# Vibrational Stark spectra: from the second-derivative term to the difference dipole

A static electric field shifts the vibrational band of each molecule by an amount that depends on the molecule's orientation. In an isotropic, immobilised sample the shifts linear in the field cancel on average, while their mean square broadens the band. This page derives the broadening term, known as the Liptay second-derivative term, inverts it for a C–F stretch in a frozen glass, and carries the errors of the data through to the inferred parameters.

## 1. The problem

Our sample is a model of the C–F stretch of fluorobenzene in a frozen glass. All data on this page were made for the exercise and rounded as readings are. The results therefore describe the model and are not properties of the real molecule.

We write $\nu$ for wavenumber and $A$ for absorbance, and $\Delta A$ is the absorbance with the field on minus that with the field off. The applied static field $\mathbf F$ has magnitude $F$. The light is linearly polarised along the unit vector $\mathbf e$, and $\chi$ is the angle between $\mathbf F$ and $\mathbf e$, both taken inside the glass. Equations are in SI units, and dipole moments are quoted in debye (D).

The field-free band is given as

$$A(\nu)=A_0\,\frac{\nu}{\nu_0}\,g(x),\qquad g(x)=e^{-x^2/2},\qquad x=\frac{\nu-\nu_0}{\sigma},\tag{1}$$

with its centre $\nu_0$ at 1220 cm⁻¹. The other conditions are:

| Quantity | Value | Standard error |
|---|---|---|
| Absorbance at the centre, $A_0$ | 0.300 | 0.003 |
| Width $\sigma$ (cm⁻¹) | 5.00 | 0.05 |
| Field $F$ (V/cm) | 1.00 × 10⁶ | 3 × 10⁴ |

Stark spectra are given at two angles, $\chi=\pi/2$ and the magic angle $\chi_m=\arccos(1/\sqrt3)$, which is 54.7°. Each angle is set with a standard error of 1°. Both spectra are taken at the same field and refer to the same path length as Eq. (1).

| $\nu$ (cm⁻¹) | $10^5\,\Delta A$ at $\pi/2$ | $10^5\,\Delta A$ at $\chi_m$ |
|---|---|---|
| 1205 | 6 | 14 |
| 1210 | 38 | 57 |
| 1215 | 2 | 7 |
| 1220 | -86 | -140 |
| 1225 | -2 | -8 |
| 1230 | 32 | 57 |
| 1235 | 10 | 11 |

Each reading of $\Delta A$ has a standard error $s$ of 2 × 10⁻⁵. We take all errors as independent with zero mean, and we treat $\nu_0$ and the tabulated wavenumbers as free of error.

The unknowns belong to the difference dipole $\Delta\boldsymbol\mu$, the mean dipole moment of the state $v=1$ minus that of $v=0$. There are three tasks:

1. Find the size of $\Delta\boldsymbol\mu$, as far as the spectra fix it, and the angle $\zeta$ between $\Delta\boldsymbol\mu$ and the transition moment.
2. Find the standard errors of these results and the data that dominate them.
3. With the further data of Section 6, find the curvature of the dipole function of a one-dimensional oscillator.

## 2. Premises

- The molecules absorb independently and start in $v=0$. Their orientations are isotropically distributed and do not change when the field is applied.
- Each molecule feels the local field $f\mathbf F$, where the local-field factor $f$ is a scalar common to all molecules.
- A molecule contributes to $A/\nu$ in proportion to $(\mathbf e\cdot\mathbf M)^2$ times a line shape. The transition moment $\mathbf M$ is real and depends smoothly on the field.
- The field translates the line shape without deforming it. In the molecular frame, $\mathbf M$ and the response to the field are the same for all molecules in the band.
- We keep terms through second order in $F$.

With $\Delta\boldsymbol\alpha$ the difference polarisability of the two states, the transition wavenumber shifts by $\Delta\nu=\Delta\nu_1+\Delta\nu_2$, where

$$hc\,\Delta\nu_1=-f\,\Delta\boldsymbol\mu\cdot\mathbf F,\qquad hc\,\Delta\nu_2=-\tfrac12 f^2\,\mathbf F\cdot\Delta\boldsymbol\alpha\cdot\mathbf F.\tag{2}$$

## 3. The forward model

### Expansion in the field

Let $L(\nu)=A(\nu)/\nu$ be the field-free profile, and let angle brackets denote the average over orientations. By the premises, the absorbance $A_F$ in the field obeys

$$\frac{A_F(\nu)}{\nu}=\big\langle w\,L(\nu-\Delta\nu)\big\rangle,\qquad w=\frac{3\,[\mathbf e\cdot\mathbf M(\mathbf F)]^2}{|\mathbf M(0)|^2}.\tag{3}$$

Write $w=w_0+w_1+w_2$, with $w_n$ of order $F^n$. If $\mathbf p$ is the unit vector along $\mathbf M(0)$, then $w_0=3(\mathbf e\cdot\mathbf p)^2$. Since $\langle w_0\rangle=1$, Eq. (3) returns $L$ at zero field.

A rotation by $\pi$ about an axis perpendicular to both $\mathbf e$ and $\mathbf F$ reverses both vectors and leaves an isotropic sample unchanged. Equation (3) is even in $\mathbf e$, so it is also even in $\mathbf F$, and all odd orders vanish. Expanding $L(\nu-\Delta\nu)$ and collecting the second order gives

$$\frac{\Delta A}{\nu}=\langle w_2\rangle L-\langle w_0\Delta\nu_2+w_1\Delta\nu_1\rangle\frac{dL}{d\nu}+\frac12\langle w_0\,\Delta\nu_1^2\rangle\frac{d^2L}{d\nu^2}.\tag{4}$$

The three terms change the strength, the position and the width of the band. The difference polarisability and the field dependence of $\mathbf M$ enter the first two and are absent from the third. We can therefore analyse the third term without knowing either of them.

### The orientational average

Let $\mathbf d$ be the unit vector along $\Delta\boldsymbol\mu$, so that $\mathbf p\cdot\mathbf d=\cos\zeta$. The tensor $\langle p_ip_jd_kd_l\rangle$ is isotropic and symmetric in $i$ and $j$, which fixes its form:

$$\langle p_ip_jd_kd_l\rangle=\lambda_1\,\delta_{ij}\delta_{kl}+\lambda_2\,(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).$$

Contracting $i$ with $j$ and $k$ with $l$ gives $9\lambda_1+6\lambda_2=1$. Contracting $i$ with $k$ and $j$ with $l$ gives $3\lambda_1+12\lambda_2=\cos^2\zeta$. Hence

$$\lambda_1=\frac{2-\cos^2\zeta}{15},\qquad \lambda_2=\frac{3\cos^2\zeta-1}{30}.$$

Now contract the tensor with $e_ie_j\hat F_k\hat F_l$, where $\hat{\mathbf F}=\mathbf F/F$:

$$\big\langle(\mathbf e\cdot\mathbf p)^2(\hat{\mathbf F}\cdot\mathbf d)^2\big\rangle=\lambda_1+2\lambda_2\cos^2\chi=\frac{5+(3\cos^2\chi-1)(3\cos^2\zeta-1)}{45}.\tag{5}$$

In the third term of Eq. (4) this average is multiplied by $\tfrac12$ from the Taylor series, by 3 from $w_0$, and by $(fF|\Delta\boldsymbol\mu|/hc)^2$ from Eq. (2). The field-induced change thus contains the **Liptay second-derivative term**

$$\Delta A^{(2)}=\frac{(fF)^2\,C}{30\,h^2c^2}\;\nu\,\frac{d^2}{d\nu^2}\!\left(\frac{A}{\nu}\right),\tag{6}$$

$$C=|\Delta\boldsymbol\mu|^2\left[5+(3\cos^2\chi-1)(3\cos^2\zeta-1)\right].$$

Equation (6) depends on the unknowns through two combinations,

$$S=f\,|\Delta\boldsymbol\mu|,\qquad u=3\cos^2\zeta-1,\qquad -1\le u\le 2.$$

These are the parameters we can infer from it. It does not separate $f$ from $|\Delta\boldsymbol\mu|$, and it does not distinguish $\zeta$ from $\pi-\zeta$. We quote $\zeta$ between 0 and $\pi/2$.

## 4. Inverting the spectra

### A linear fit at each angle

Inserting the band of Eq. (1) into Eq. (4) gives

$$\Delta A=A_0\,\frac{\nu}{\nu_0}\,y(x),\qquad y=a_0\,g+a_1\,g'+a_2\,g'',\tag{7}$$

where $g'=-xg$ and $g''=(x^2-1)g$. The coefficients are pure numbers, and Eq. (6) identifies the last one as

$$a_2=\frac{\eta^2}{30}\left[5+(3\cos^2\chi-1)\,u\right],\qquad \eta=\frac{SF}{hc\,\sigma}.\tag{8}$$

Here $\eta$ is the linear shift of a molecule whose $\Delta\boldsymbol\mu$ lies along the field, in magnitude and in units of the width.

Collect the seven readings at one angle in a column $\mathbf z$ and the three coefficients in a column $\mathbf a$. Then $\mathbf z=X\mathbf a+\boldsymbol\epsilon$, where $\boldsymbol\epsilon$ is the noise and

$$X_{ij}=A_0\,\frac{\nu_i}{\nu_0}\,g^{(j)}(x_i),\qquad j=0,1,2.$$

The readings have equal errors, so we minimise the unweighted sum of squared residuals. The solution is

$$\hat{\mathbf a}=G\mathbf z,\qquad G=(X^{\mathsf T}X)^{-1}X^{\mathsf T}.\tag{9}$$

Because $GX$ is the unit matrix, the noise changes the estimate by $G\boldsymbol\epsilon$. Its covariance matrix is $s^2GG^{\mathsf T}=s^2(X^{\mathsf T}X)^{-1}$, the same at both angles. The fits give:

| Coefficient | At $\pi/2$ | At $\chi_m$ | Standard error from noise |
|---|---|---|---|
| $10^3\,a_0$ | 0 | -0.01 | 0.06 |
| $10^3\,a_1$ | 0.15 | 0.36 | 0.07 |
| $10^3\,a_2$ | 2.87 | 4.66 | 0.07 |

The residuals are $\mathbf r=(1-XG)\boldsymbol\epsilon$. The matrix $1-XG$ is an orthogonal projector of rank $7-3=4$, so the expected value of $|\mathbf r|^2/s^2$ is 4 if Eq. (7) describes the data. We find 4.6 at $\pi/2$ and 4.4 at $\chi_m$, both within one unit of that value.

The wavenumber $\nu$ runs across the band in the figure, which shows the readings of $\Delta A$ and the fits of Eq. (7) at both angles, for $F$ = 1.00 × 10⁶ V/cm and $\sigma$ = 5.00 cm⁻¹. Both spectra have the second-derivative shape of a broadened band: absorbance is lost at the centre and gained in the wings, with sign changes near $\nu_0\pm\sigma$. The signal is larger at the magic angle, where $a_2$ is 1.62 times its value at $\pi/2$.

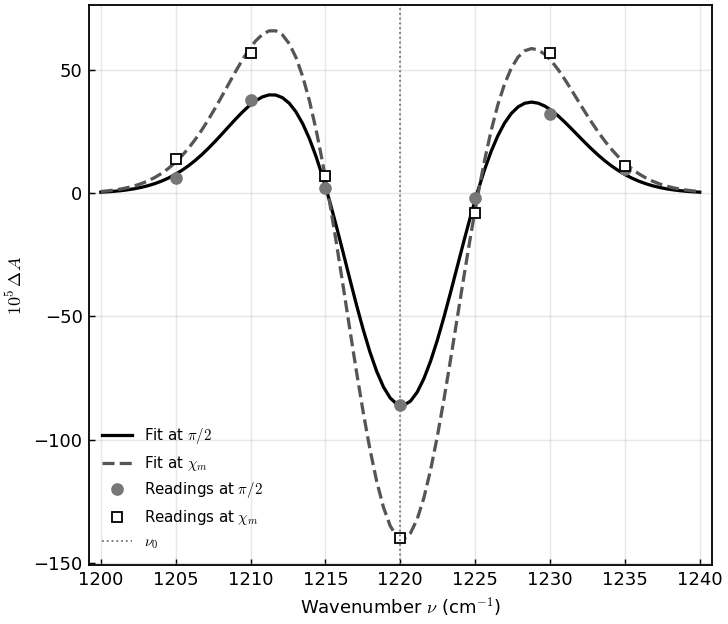

### From the coefficients to the parameters

Call the second-derivative coefficient $P$ at $\chi=\pi/2$ and $Q$ at $\chi_m$. The factor $3\cos^2\chi-1$ equals $-1$ at the first angle and 0 at the second, so Eq. (8) becomes

$$P=\frac{\eta^2}{30}(5-u),\qquad Q=\frac{\eta^2}{6}.$$

The magic-angle spectrum gives $S$ whatever the value of $\zeta$, and the ratio of the two coefficients gives $u$:

$$S=\frac{hc\,\sigma}{F}\sqrt{6Q},\qquad u=5\left(1-\frac PQ\right).\tag{10}$$

The data yield $\eta$ = 0.167, which corresponds to a shift of 0.836 cm⁻¹ at the applied field. The inferred parameters are $S$ = 0.0498 D and $u$ = 1.92.

### Checking the expansion in the linear shift

With $\eta$ known, we can bound the higher orders that the linear shift contributes to Eq. (3). Keep $w_0$ and $\Delta\nu_1=-\eta\sigma\cos\theta$, where $\theta$ is the angle between $\Delta\boldsymbol\mu$ and $\mathbf F$. The third-order term averages to zero. By Taylor's theorem the remainder in $y$ is at most

$$\frac{\eta^4}{24}\,\langle w_0\cos^4\theta\rangle\,\max|g^{(4)}|.$$

The function $g^{(4)}=(x^4-6x^2+3)g$ has its largest magnitude, 3, at $x=0$. Also $\cos^4\theta\le\cos^2\theta$ and $a_2=\tfrac12\eta^2\langle w_0\cos^2\theta\rangle$, so the remainder is at most $\eta^2a_2/4$. For the tabulated points this limits the remainder in $\Delta A$ to 9.9 × 10⁻⁶, which is smaller than the error $s$ of one reading.

## 5. How the errors carry through

We define the error $\delta$ of a quantity as the value used or inferred minus the true value. We work to first order in the errors and evaluate the sensitivities at the fitted parameters. Differentiating Eq. (10) gives

$$\frac{\delta S}{S}=\frac{\delta\sigma}{\sigma}-\frac{\delta F}{F}+\frac12\frac{\delta Q}{Q},\qquad \delta u=(5-u)\left(\frac{\delta Q}{Q}-\frac{\delta P}{P}\right).\tag{11}$$

The errors of $P$ and $Q$ have three origins: the noise, the band parameters and the angle.

**Noise.** The last component of $G\boldsymbol\epsilon$ adds an error $n_P$ to $P$ and an error $n_Q$ to $Q$. The two spectra have independent noise, so $n_P$ and $n_Q$ are independent. Each has the standard error listed for $a_2$ in Section 4.

**Band parameters.** Errors in $A_0$ and $\sigma$ change the matrix used in the fit by $\delta X$. The data are still produced by the true matrix, so Eq. (9) gives

$$\delta\mathbf a=G\,(\boldsymbol\epsilon-\delta X\,\mathbf a).$$

Since $X$ is proportional to $A_0$, an error in $A_0$ changes every coefficient by the fraction $-\delta A_0/A_0$. An error in $\sigma$ changes each $x_i$ by $-x_i\,\delta\sigma/\sigma$, and therefore

$$\delta\mathbf a=G\mathbf t\,\frac{\delta\sigma}{\sigma},\qquad t_i=A_0\,\frac{\nu_i}{\nu_0}\,x_i\,y'(x_i).$$

Define $\kappa=(G\mathbf t)_2/a_2$, with the components numbered as in $\mathbf a$. The two fits give $\kappa_P$ = 0.122 and $\kappa_Q$ = 0.126. The width thus enters $S$ twice, as the explicit factor in Eq. (10) and through the fitted coefficient.

**Angle.** The derivative of $3\cos^2\chi-1$ is $-3\sin2\chi$. It vanishes at $\pi/2$, so $P$ has no first-order error from the angle. At $\chi_m$ it equals $-2\sqrt2$. If the true angle is $\chi_m-\delta\chi$, the bracket in Eq. (8) is $5+2\sqrt2\,u\,\delta\chi$, whereas Eq. (10) takes it to be 5.

Together these contributions are

$$\frac{\delta P}{P}=\frac{n_P}{P}-\frac{\delta A_0}{A_0}+\kappa_P\frac{\delta\sigma}{\sigma},$$

$$\frac{\delta Q}{Q}=\frac{n_Q}{Q}-\frac{\delta A_0}{A_0}+\kappa_Q\frac{\delta\sigma}{\sigma}+\frac{2\sqrt2}{5}\,u\,\delta\chi.$$

Substituting them into Eq. (11) expresses both errors through independent sources:

$$\frac{\delta S}{S}=\frac{n_Q}{2Q}-\frac{\delta A_0}{2A_0}+\left(1+\frac{\kappa_Q}{2}\right)\frac{\delta\sigma}{\sigma}-\frac{\delta F}{F}+\frac{\sqrt2}{5}\,u\,\delta\chi,\tag{12}$$

$$\delta u=(5-u)\left[\frac{n_Q}{Q}-\frac{n_P}{P}+(\kappa_Q-\kappa_P)\frac{\delta\sigma}{\sigma}+\frac{2\sqrt2}{5}\,u\,\delta\chi\right].\tag{13}$$

Each row of the following budget is the effect of one source being too large by one standard error. Because the sources are independent, the entries of a column add in quadrature.

| Source | $\delta S/S$ (%) | $\delta u$ |
|---|---|---|
| Noise in $P$ | 0 | −0.075 |
| Noise in $Q$ | 0.75 | 0.046 |
| Absorbance $A_0$ | -0.50 | 0 |
| Width $\sigma$ | 1.06 | 1.2 × 10⁻⁴ |
| Field $F$ | -3.00 | 0 |
| Angle $\chi_m$ | 0.95 | 0.058 |
| Combined standard error | 3.44 | 0.11 |

The spectra therefore give **$S$ = 0.0498 ± 0.0017 D** and **$u$ = 1.92 ± 0.11**. The covariance of $\delta S/S$ and $\delta u$ is the sum, over the six sources, of the products of the two entries, with percentages written as fractions. It corresponds to a correlation coefficient of 0.25.

The field calibration is the largest source of error in $S$. Removing all noise from the Stark spectra would lower the relative error from 3.44% to 3.36%, whereas removing the field error would lower it to 1.69%. In $u$ the field and $A_0$ cancel, and the largest source is the noise in $P$.

The central value of $u$ corresponds to $\zeta$ = 9°. The interval of one standard error around it includes the limit $u=2$, where $du/d\zeta=-3\sin2\zeta$ vanishes and a linear conversion of the error breaks down. We therefore map the allowed part of the interval through $\zeta=\arccos\sqrt{(u+1)/3}$ and obtain a range from 0 to 14°. The data are compatible with a difference dipole along the transition moment.

## 6. The one-dimensional oscillator

### Deriving the difference dipole

Model the stretch by one coordinate $q$, positive for a longer bond, with mass $m$ and with the dipole moment along a fixed molecular axis. Take

$$V(q)=\tfrac12kq^2+\tfrac16f_3q^3,\qquad \mu(q)=\mu_0+\mu'q+\tfrac12\mu''q^2.$$

Thus $f_3$ is the third derivative of the potential at its minimum, a quantity unrelated to the local-field factor $f$. We orient the axis so that $\mu'>0$ and treat $f_3$ and $\mu''$ as perturbations to first order, dropping their product. By parity the cubic term does not shift the levels in first order, so $\omega=\sqrt{k/m}=2\pi c\nu_0$.

A local field with component $F_\parallel$ along the axis adds $-F_\parallel\,\mu(q)$ to the Hamiltonian. To first order in the field, level $v$ moves by $-F_\parallel\langle\mu\rangle_v$, where the brackets now denote an expectation value. This reproduces $\Delta\nu_1$ in Eq. (2), with the signed difference dipole $\Delta\mu=\langle\mu\rangle_1-\langle\mu\rangle_0$.

By Ehrenfest's theorem the mean force vanishes in a stationary state, so $k\langle q\rangle_v+\tfrac12f_3\langle q^2\rangle_v=0$. The mean square is multiplied by $f_3$ here and by $\mu''$ in the dipole moment, so at our order it takes its harmonic value:

$$\langle q^2\rangle_v=\left(v+\tfrac12\right)\frac{\hbar}{m\omega},\qquad \langle q\rangle_v=-\frac{f_3}{2k}\langle q^2\rangle_v.$$

Inserting these into $\langle\mu\rangle_v$ and subtracting the two levels gives

$$\Delta\mu=\frac{\hbar}{2m\omega}\left(\mu''-\frac{\mu'f_3}{k}\right).\tag{14}$$

The first term comes from the curvature of the dipole function, sampled by the wider wavefunction of the upper state. The second comes from the change in mean bond length. Both $\Delta\boldsymbol\mu$ and $\mathbf M$ lie along the axis, so this model requires $u=2$, which is within one standard error of the result of Section 5.

### Inferring the dipole curvature

Two further data, made for the exercise in the form an electronic-structure calculation would supply, are $\mu'$ = 4.2 ± 0.1 D/Å and $\gamma=f_3/k$ = -3.8 ± 0.2 Å⁻¹. We assume a local-field factor $f$ = 1.2 with an assumed standard error of 0.1. We also assume that $m$ is the reduced mass of a carbon atom of 12 amu and a fluorine atom of 19 amu, which is 7.35 amu, and we treat it as free of error. Then $\ell^2=\hbar/(2m\omega)$ is 0.00188 Å², and $|\Delta\mu|=S/f$ is 0.0415 D.

Solving Eq. (14) for the curvature gives

$$\mu''=\pm B+\mu'\gamma,\qquad B=\frac{S}{f\ell^2},\tag{15}$$

where the sign is that of $\Delta\mu$. The two terms are $B$ = 22.1 D/Å² and $\mu'\gamma$ = -16.0 D/Å². Differentiating Eq. (15) gives

$$\delta\mu''=\pm B\left(\frac{\delta S}{S}-\frac{\delta f}{f}\right)+\gamma\,\delta\mu'+\mu'\,\delta\gamma.$$

We take these four errors as independent and write $s_Y$ for the standard error of a quantity $Y$. For either sign,

$$s_{\mu''}^2=B^2\left(\frac{s_S^2}{S^2}+\frac{s_f^2}{f^2}\right)+\gamma^2s_{\mu'}^2+\mu'^2s_\gamma^2.\tag{16}$$

The contributions to $s_{\mu''}$ are 0.76 D/Å² from $S$, 1.84 from $f$, 0.38 from $\mu'$ and 0.84 from $\gamma$, all in the same unit. The assumed local-field factor contributes the most. The two solutions of the model are:

| Sign of $\Delta\mu$ | $\mu''$ (D/Å²) |
|---|---|
| Positive | 6.1 ± 2.2 |
| Negative | -38.1 ± 2.2 |

Equation (6) contains the square of $\Delta\mu$, so the second-derivative coefficients do not decide between these solutions. In the first, the two terms of Eq. (15) partly cancel, and the relative error of $\mu''$ is 36%, compared with 3.4% for $S$.

Both solutions are conditional on $f$. A linear dipole function, $\mu''=0$, gives $\Delta\mu=-\ell^2\mu'\gamma$ = 0.0300 D and reproduces the same $S$ with $f$ = 1.66. To infer a nonzero curvature from the second-derivative term, we therefore need a value of $f$ that is fixed independently of that term.